\section*{Question}

\textbf{How does $v_{xc}=v_{xc,\mathrm{hole}}+v_{c,\mathrm{kin}}+v_{\mathrm{resp}}$ follow from the many-electron wavefunction?}

I am trying to derive the Buijse--Baerends decomposition of the Kohn--Sham exchange-correlation potential. One writes $\Psi=\sqrt{n/N}\,\Phi$ and is supposed to arrive at a one-electron equation for $\sqrt n$ with eigenvalue $-I$. Where does the cross term of the Laplacian go, why are two of the potentials non-negative, and what happens to the additive constant in the Kohn--Sham potential? Also, can I try this on H$^-$ with the function $e^{-ar_1-br_2}+e^{-br_1-ar_2}$, although it is not an eigenfunction?

\section*{Answer}

The method is to project the Schr\"odinger equation on $\Phi$ at a fixed position of one electron, do the same for the Kohn--Sham determinant, and subtract. A trial function leaves one extra term, which we will calculate for H$^-$.

\subsection*{1. Premises and conventions}

We use Hartree atomic units. Let $N\ge2$ electrons move in a local, spin-independent potential $v_{\mathrm{ext}}$, with the nonrelativistic Hamiltonian
\begin{equation}
H_N=\sum_{i=1}^N\Big[-\tfrac12\nabla_i^2+v_{\mathrm{ext}}(\mathbf r_i)\Big]+\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|}.
\end{equation}
Write $x_i=(\mathbf r_i,\sigma_i)$, and let $\int dx_i$ include the spin sum. There are three premises.

\begin{enumerate}
\item $\Psi$ is a real, normalised, antisymmetric ground state of $H_N$ with energy $E$. Its density $n$ is positive. Away from the nuclei, derivatives with respect to $\mathbf r_1$ may be taken under the integral over the other electrons.
\item $E_0^{N-1}$ is the lowest energy of $N-1$ electrons in the same $v_{\mathrm{ext}}$. The ionisation energy is $I=E_0^{N-1}-E$.
\item The same $n$ is the density of a determinant $\Psi_s$ made of the $N$ lowest real spin orbitals $\phi_i$ of a local, spin-independent potential $v_s$, with eigenvalues $\varepsilon_1\le\dots\le\varepsilon_N$.
\end{enumerate}

The third premise defines $v_{xc}$, up to the constant that is free in $v_s$, through
\begin{equation}
v_s=v_{\mathrm{ext}}+v_H+v_{xc},\qquad v_H(\mathbf r)=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'.
\label{vs}
\end{equation}

\subsection*{2. The conditional amplitude}

Single out electron 1, and write $\mathbf r=\mathbf r_1$ and $\nabla=\nabla_1$. A bracket will mean the integral over everything except $\mathbf r$,
\begin{equation}
\langle f|g\rangle=\sum_{\sigma_1}\int f\,g\;dx_2\cdots dx_N ,
\end{equation}
so it is a function of $\mathbf r$. The density is $n=N\langle\Psi|\Psi\rangle$. Define the conditional amplitude $\Phi$ by
\begin{equation}
\Psi=\sqrt{\frac{n(\mathbf r)}N}\;\Phi(\sigma_1,x_2,\dots,x_N;\mathbf r).
\end{equation}
Then $\langle\Phi|\Phi\rangle=1$ at every $\mathbf r$, and $\Phi^2$ is the probability distribution of the remaining variables, given that electron 1 is at $\mathbf r$.

Take the gradient of $\langle\Phi|\Phi\rangle=1$. Since $\Phi$ is real, the two resulting terms are equal, so each vanishes. Taking the divergence of that result gives a second identity:
\begin{equation}
\langle\Phi|\nabla\Phi\rangle=0,\qquad
\langle\Phi|\nabla^2\Phi\rangle=-\langle\nabla\Phi|\nabla\Phi\rangle .
\label{norm}
\end{equation}
A scalar product of the two gradients is implied in the last bracket.

\subsection*{3. The equation for $\sqrt n$}

Separate the terms of the Hamiltonian that contain electron 1:
\begin{equation}
H_N=-\tfrac12\nabla^2+v_{\mathrm{ext}}(\mathbf r)+W+H_{N-1},\qquad
W=\sum_{j=2}^N\frac1{|\mathbf r-\mathbf r_j|}.
\end{equation}
Here $H_{N-1}$ acts on electrons $2,\dots,N$. The product rule gives
\begin{equation}
\nabla^2(\sqrt n\,\Phi)=\Phi\,\nabla^2\sqrt n+2\,\nabla\sqrt n\cdot\nabla\Phi+\sqrt n\,\nabla^2\Phi .
\end{equation}
Take the bracket with $\Phi$. The first identity in \eqref{norm} removes the cross term, and the second rewrites the last term:
\begin{equation}
-\tfrac12\langle\Phi|\nabla^2(\sqrt n\,\Phi)\rangle=-\tfrac12\nabla^2\sqrt n+\tfrac12\langle\nabla\Phi|\nabla\Phi\rangle\sqrt n .
\end{equation}
The other parts of $H_N$ contain no derivative with respect to $\mathbf r$, so $\sqrt n$ passes through them. Define three local potentials,
\begin{align}
v_{\mathrm{cond}}&=\langle\Phi|W|\Phi\rangle,\\
v_{\mathrm{kin}}&=\tfrac12\langle\nabla\Phi|\nabla\Phi\rangle,\\
v_{N-1}&=\langle\Phi|H_{N-1}-E_0^{N-1}|\Phi\rangle .
\end{align}
Collecting the terms gives
\begin{equation}
\langle\Phi|H_N-E_0^{N-1}|\sqrt n\,\Phi\rangle
=\Big(-\tfrac12\nabla^2+v_{\mathrm{ext}}+v_{\mathrm{cond}}+v_{\mathrm{kin}}+v_{N-1}\Big)\sqrt n .
\label{identity}
\end{equation}
So far the Schr\"odinger equation has not been used. With $H_N\Psi=E\Psi$, the left side is $(E-E_0^{N-1})\sqrt n$, and therefore
\begin{equation}
\boxed{\Big(-\tfrac12\nabla^2+v_{\mathrm{ext}}+v_{\mathrm{cond}}+v_{\mathrm{kin}}+v_{N-1}\Big)\sqrt n=-I\sqrt n .}
\label{main}
\end{equation}

\subsection*{4. Signs and meaning of the potentials}

The potential $v_{\mathrm{kin}}$ is the integral of a square, so $v_{\mathrm{kin}}\ge0$. It measures how fast the state of the other electrons changes when electron 1 moves.

At fixed $\mathbf r$ and $\sigma_1$, the amplitude $\Phi$ is antisymmetric in $x_2,\dots,x_N$. It is thus an admissible trial function for $H_{N-1}$, and by the Rayleigh--Ritz principle its expectation value of $H_{N-1}-E_0^{N-1}$ is non-negative. Summing over $\sigma_1$ gives $v_{N-1}\ge0$. This potential is the mean excitation energy of the electrons left behind when one is removed at $\mathbf r$.

For $v_{\mathrm{cond}}$, introduce the pair density
\begin{equation}
P(\mathbf r_1,\mathbf r_2)=N(N-1)\sum_{\sigma_1,\sigma_2}\int\Psi^2\,dx_3\cdots dx_N .
\end{equation}
By antisymmetry the $N-1$ terms of $W$ contribute equally. Since $\Phi^2=N\Psi^2/n$, it follows that $v_{\mathrm{cond}}$ is the Coulomb potential of the conditional density $P(\mathbf r,\mathbf r')/n(\mathbf r)$, which integrates over $\mathbf r'$ to $N-1$. The exchange-correlation hole $n_{xc}(\mathbf r,\mathbf r')=P(\mathbf r,\mathbf r')/n(\mathbf r)-n(\mathbf r')$ therefore integrates to $-1$, and its potential is
\begin{equation}
v_{xc,\mathrm{hole}}(\mathbf r)=\int\frac{n_{xc}(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'=v_{\mathrm{cond}}(\mathbf r)-v_H(\mathbf r).
\label{hole}
\end{equation}

\subsection*{5. The Kohn--Sham analogue}

The steps of Section 3 apply to $\Psi_s$, with $v_s$ in place of $v_{\mathrm{ext}}$ and no interaction. Expanding the determinant along the row of electron 1 gives its conditional amplitude,
\begin{equation}
\Phi_s=\sum_{i=1}^N(-1)^{i+1}\,\frac{\phi_i(\mathbf r,\sigma_1)}{\sqrt{n(\mathbf r)}}\;\Theta_i(x_2,\dots,x_N),
\end{equation}
where $\Theta_i$ is the normalised determinant with $\phi_i$ left out. The $\Theta_i$ are orthonormal eigenfunctions of the noninteracting $(N-1)$-electron Hamiltonian, with energies $\sum_j\varepsilon_j-\varepsilon_i$. The lowest of these is the one with $i=N$. Hence the noninteracting ionisation energy is $-\varepsilon_N$, and $\Theta_i$ has excitation energy $\varepsilon_N-\varepsilon_i$.

Orthonormality removes all cross terms between different $\Theta_i$, leaving
\begin{align}
v_{s,\mathrm{kin}}&=\frac12\sum_{i,\sigma}\Big|\nabla\frac{\phi_i(\mathbf r,\sigma)}{\sqrt n}\Big|^2,\label{skin}\\
v_{s,N-1}&=\sum_{i,\sigma}(\varepsilon_N-\varepsilon_i)\,\frac{\phi_i(\mathbf r,\sigma)^2}{n}.\label{sresp}
\end{align}
There is no conditional potential, because $W$ is absent. The analogue of \eqref{main} is
\begin{equation}
\Big(-\tfrac12\nabla^2+v_s+v_{s,\mathrm{kin}}+v_{s,N-1}\Big)\sqrt n=\varepsilon_N\sqrt n .
\label{ks}
\end{equation}

\subsection*{6. The subtraction}

Equations \eqref{main} and \eqref{ks} contain the same positive function $\sqrt n$. Divide both by it and subtract. The Laplacian terms cancel, and after inserting \eqref{vs} so does $v_{\mathrm{ext}}$:
\begin{equation}
v_{xc}=(v_{\mathrm{cond}}-v_H)+(v_{\mathrm{kin}}-v_{s,\mathrm{kin}})+(v_{N-1}-v_{s,N-1})+(I+\varepsilon_N).
\label{general}
\end{equation}
Adding a constant to $v_s$ shifts $v_{xc}$ and every $\varepsilon_i$ by that constant, and leaves \eqref{skin} and \eqref{sresp} unchanged. We fix the constant by the convention $\varepsilon_N=-I$. With \eqref{hole}, the result is the Buijse--Baerends decomposition:
\begin{equation}
\boxed{v_{xc}=v_{xc,\mathrm{hole}}+v_{c,\mathrm{kin}}+v_{\mathrm{resp}},}
\label{bb}
\end{equation}
\begin{equation}
v_{c,\mathrm{kin}}=v_{\mathrm{kin}}-v_{s,\mathrm{kin}},\qquad v_{\mathrm{resp}}=v_{N-1}-v_{s,N-1}.
\end{equation}
If you require instead that $v_{xc}$ vanish at infinity, along a direction in which the three terms also vanish, then \eqref{general} forces the same value $\varepsilon_N=-I$.

The inequalities of Section 4 apply to each member of the last two differences, and do not by themselves fix the sign of a difference. For a two-electron singlet, however, both spin orbitals have the spatial part $\sqrt{n/2}$ and the same eigenvalue. Then \eqref{skin} and \eqref{sresp} vanish, so that
\begin{equation}
v_{c,\mathrm{kin}}=v_{\mathrm{kin}}\ge0,\qquad v_{\mathrm{resp}}=v_{N-1}\ge0\qquad(\text{two-electron singlet}).
\label{two}
\end{equation}

\subsection*{7. Relation to the energy}

The kinetic energy is $T=\frac N2\int\langle\nabla\Psi|\nabla\Psi\rangle\,d^3r$. Inserting the factorisation and using \eqref{norm} once more gives
\begin{equation}
T=\frac12\int|\nabla\sqrt n|^2\,d^3r+\int n\,v_{\mathrm{kin}}\,d^3r .
\label{kinetic}
\end{equation}
The Kohn--Sham kinetic energy $T_s$ obeys the same formula with $v_{s,\mathrm{kin}}$, so $T-T_s=\int n\,v_{c,\mathrm{kin}}\,d^3r$. The electron repulsion is $V_{ee}=\frac12\int n\,v_{\mathrm{cond}}\,d^3r$ and the Hartree energy is $E_H=\frac12\int n\,v_H\,d^3r$. Therefore
\begin{equation}
E_{xc}\equiv T-T_s+V_{ee}-E_H=\int n\,\Big(\tfrac12v_{xc,\mathrm{hole}}+v_{c,\mathrm{kin}}\Big)\,d^3r .
\end{equation}

To interpret $v_{\mathrm{resp}}$, write $P=n(\mathbf r)n(\mathbf r')g(\mathbf r,\mathbf r')$, with $g$ symmetric. Suppose for this paragraph that $g$ and $v_{c,\mathrm{kin}}$ are differentiable functionals of $n$, with $v_{xc}=\delta E_{xc}/\delta n$ up to a constant. Varying the explicit factors of $n$ in $E_{xc}$ gives $v_{xc,\mathrm{hole}}+v_{c,\mathrm{kin}}$, since the hole term contains two such factors. By \eqref{bb}, $v_{\mathrm{resp}}$ is then, up to a constant, the remaining part of the derivative, which comes from the response of $g$ and $v_{c,\mathrm{kin}}$ to the change of density.

\subsection*{8. A trial function leaves a residual}

Now let $\Psi$ satisfy the premises except that it need not be an eigenfunction. Let $E$ be its energy expectation value, and keep $I=E_0^{N-1}-E$. Equations \eqref{identity} and \eqref{kinetic} and both inequalities still hold, since they did not use the Schr\"odinger equation. Define
\begin{equation}
\Delta(\mathbf r)=\frac{\langle\Psi|H_N-E|\Psi\rangle}{\langle\Psi|\Psi\rangle}.
\label{delta}
\end{equation}
The left side of \eqref{identity} is now $(-I+\Delta)\sqrt n$. Repeating the subtraction with $\varepsilon_N=-I$, the potential $v_{xc}^{\mathrm{inv}}$ that reproduces the trial density is
\begin{equation}
v_{xc}^{\mathrm{inv}}=v_{xc,\mathrm{hole}}+v_{c,\mathrm{kin}}+v_{\mathrm{resp}}-\Delta .
\label{trial}
\end{equation}
For an eigenfunction $\Delta$ vanishes at every point. For a trial function, the definition of $E$ gives the weaker statement $\int n\,\Delta\,d^3r=0$.

\subsection*{9. Illustration: H$^-$ with two exponents}

Take $N=2$ and a fixed point nucleus, so that $v_{\mathrm{ext}}=-1/r$ and $E_0^{N-1}=-\frac12$. The normalised singlet spin factor drops out of every bracket. With $a>b>0$, the spatial function is
\begin{equation}
\Psi=\frac{A(r_1)B(r_2)+B(r_1)A(r_2)}{\sqrt{2(1+S^2)}},\qquad
A=\sqrt{\frac{a^3}\pi}\,e^{-ar},\quad B=\sqrt{\frac{b^3}\pi}\,e^{-br}.
\end{equation}
Put $c=(a+b)/2$ and $h=-\frac12\nabla^2-1/r$. The integral $\int_0^\infty r^ke^{-\lambda r}dr=k!/\lambda^{k+1}$ gives the overlap $S$ of $A$ and $B$ and the matrix elements of $h$:
\begin{equation}
S=\frac{(ab)^{3/2}}{c^3},\quad h_{AA}=\frac{a^2}2-a,\quad h_{BB}=\frac{b^2}2-b,\quad h_{AB}=S\Big(\frac{ab}2-c\Big).
\end{equation}
The products $A^2$, $B^2$ and $AB/S$ are normalised densities $\zeta^3e^{-2\zeta r}/\pi$ with $\zeta=a,b,c$. By the shell theorem, such a density has the potential
\begin{equation}
u_\zeta(r)=\frac1r-\Big(\zeta+\frac1r\Big)e^{-2\zeta r}.
\end{equation}
The direct and exchange integrals are then
\begin{equation}
J=\int A^2u_b\,d^3r=\frac{ab(a^2+3ab+b^2)}{(a+b)^3},\qquad K=S\int AB\,u_c\,d^3r=\frac58cS^2,
\end{equation}
and the energy is $E=T+V$ with
\begin{equation}
T=\frac{(a^2+b^2)/2+abS^2}{1+S^2},\qquad V=-(a+b)+\frac{J+K}{1+S^2}.
\end{equation}

\textbf{Exponents.} At fixed $t=b/a$ these scale as $T=a^2T_1(t)$ and $V=aV_1(t)$. The minimum over $a$ lies at $a=-V_1/(2T_1)$, where $E=-V_1^2/(4T_1)$. Minimising this numerically over $\frac18\le t\le\frac12$ gives
\begin{equation}
a=1.0392,\quad b=0.2832,\quad E=-0.51330,\quad I=0.01330.
\end{equation}
Since $I>0$, the trial function binds the second electron.

\textbf{The three terms.} From here on, $A$ and $B$ without an argument are taken at $r$. With $D=A^2+B^2+2SAB$,
\begin{equation}
n=\frac D{1+S^2},\qquad \Phi=\frac\chi{\sqrt D},\qquad \chi=A\,B(r_2)+B\,A(r_2).
\end{equation}
Inserting $\Phi$ into the definitions and using \eqref{two} gives
\begin{align}
v_{\mathrm{cond}}&=\frac{A^2u_b+B^2u_a+2SAB\,u_c}D,\\
v_H&=\frac{u_a+u_b+2S^2u_c}{1+S^2},\\
v_{\mathrm{resp}}&=\frac{A^2h_{BB}+B^2h_{AA}+2AB\,h_{AB}}D+\frac12 .
\end{align}
For the kinetic term, let a prime denote $d/dr$. Differentiating $\chi/\sqrt D$ gives $\langle\Phi'|\Phi'\rangle=[D\langle\chi'|\chi'\rangle-\langle\chi|\chi'\rangle^2]/D^2$. The numerator is a Gram determinant, equal to $(1-S^2)(AB'-A'B)^2$, so
\begin{equation}
v_{c,\mathrm{kin}}=\frac{(1-S^2)(a-b)^2A^2B^2}{2D^2}.
\end{equation}
Because $D/(AB)=A/B+B/A+2S$ is smallest at $A=B$, this term peaks where the two orbitals have equal weight in $\Phi$. The position and height of the peak are
\begin{equation}
r_*=\frac{3\ln(a/b)}{2(a-b)}=2.579,\qquad
v_{c,\mathrm{kin}}(r_*)=\frac{(1-S)(a-b)^2}{8(1+S)}=0.02060.
\end{equation}
Quadrature gives $\int n\,v_{c,\mathrm{kin}}\,d^3r=0.02143$ hartree. Subtracting $T_s=\frac12\int|\nabla\sqrt n|^2d^3r$ from the closed form of $T$ gives $0.02143$ hartree, as \eqref{kinetic} requires.

\textbf{Residual and inversion.} Direct differentiation gives $h\,e^{-\zeta r}=e_\zeta\,e^{-\zeta r}$ with $e_\zeta(r)=-\zeta^2/2+(\zeta-1)/r$. Equation \eqref{delta} thus becomes
\begin{equation}
\Delta=w_ae_a+w_be_b+v_{\mathrm{cond}}+v_{\mathrm{resp}}+I,\qquad
w_a=\frac{A(A+SB)}D,\quad w_b=1-w_a .
\label{deltaH}
\end{equation}
Independently, the nodeless orbital $\sqrt{n/2}$ is the ground state of the potential obtained by solving \eqref{ks} for $v_s$. With $\varepsilon_N=-I$, this inversion gives
\begin{equation}
v_{xc}^{\mathrm{inv}}=-I+\frac{\nabla^2\sqrt n}{2\sqrt n}+\frac1r-v_H .
\label{inv}
\end{equation}
The table lists $r$ in bohr and the potentials in hartree. The column $\Sigma$ is the sum of the three terms, $\Delta$ comes from \eqref{deltaH}, and the last column comes from \eqref{inv}.

\begin{center}
\begin{tabular}{c|ccc|ccc}
$r$ & $v_{xc,\mathrm{hole}}$ & $v_{c,\mathrm{kin}}$ & $v_{\mathrm{resp}}$ & $\Sigma$ & $\Delta$ & $v_{xc}^{\mathrm{inv}}$\\ \hline
$1/2$ & $-0.85179$ & $0.00529$ & $0.19937$ & $-0.64713$ & $-0.01017$ & $-0.63696$\\
$1$ & $-0.67031$ & $0.00896$ & $0.17683$ & $-0.48452$ & $0.01201$ & $-0.49653$\\
$2$ & $-0.40048$ & $0.01824$ & $0.11608$ & $-0.26615$ & $0.00245$ & $-0.26860$\\
$4$ & $-0.21091$ & $0.01038$ & $0.01703$ & $-0.18350$ & $-0.00821$ & $-0.17529$\\
$8$ & $-0.12163$ & $0.00005$ & $0.00057$ & $-0.12100$ & $0.00541$ & $-0.12641$
\end{tabular}
\end{center}

In each row $v_{xc}^{\mathrm{inv}}=\Sigma-\Delta$ up to rounding, which is \eqref{trial}.

The negative hole potential dominates the sum $\Sigma$, while $v_{\mathrm{resp}}$ makes the well shallower in the inner region and $v_{c,\mathrm{kin}}$ adds only a low peak at $r_*$. The figure shows the three terms, their sum and $v_{xc}^{\mathrm{inv}}$ on a logarithmic radial axis, for the trial function with $a=1.0392$ and $b=0.2832$. The gap between $\Sigma$ and $v_{xc}^{\mathrm{inv}}$ is the residual $\Delta$, which is small at intermediate distances and grows towards the nucleus.

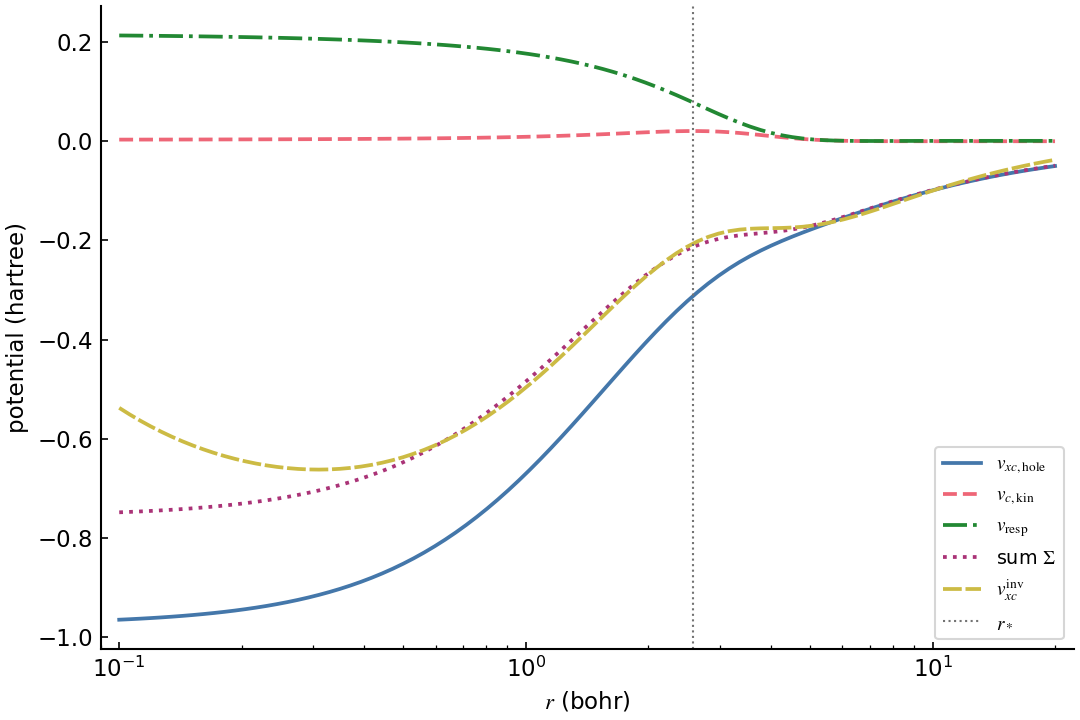

The two ends of the radial range follow from the closed forms. At the nucleus $u_\zeta\to\zeta$, so $\Sigma$ is finite. The residual, however, behaves as $(\zeta_0-1)/r$ with $\zeta_0=aw_a(0)+bw_b(0)=0.9758$, and $v_{xc}^{\mathrm{inv}}$ has the opposite singularity.

At large $r$ we have $A/B\to0$, so $\Phi\to A(r_2)$. Then $r\,v_{xc,\mathrm{hole}}\to-1$ and $v_{c,\mathrm{kin}}\to0$, while $v_{\mathrm{resp}}\to(a-1)^2/2=0.00077$ hartree, the mean excitation energy of a hydrogen atom in the orbital $A$. Since $\sqrt n$ decays as $e^{-br}$, equation \eqref{inv} tends to $b^2/2-I=0.02680$ hartree. The difference of these two limits is the residual of the trial function at infinity, $\Delta(\infty)=(a-1)^2/2+I-b^2/2=-0.02603$ hartree.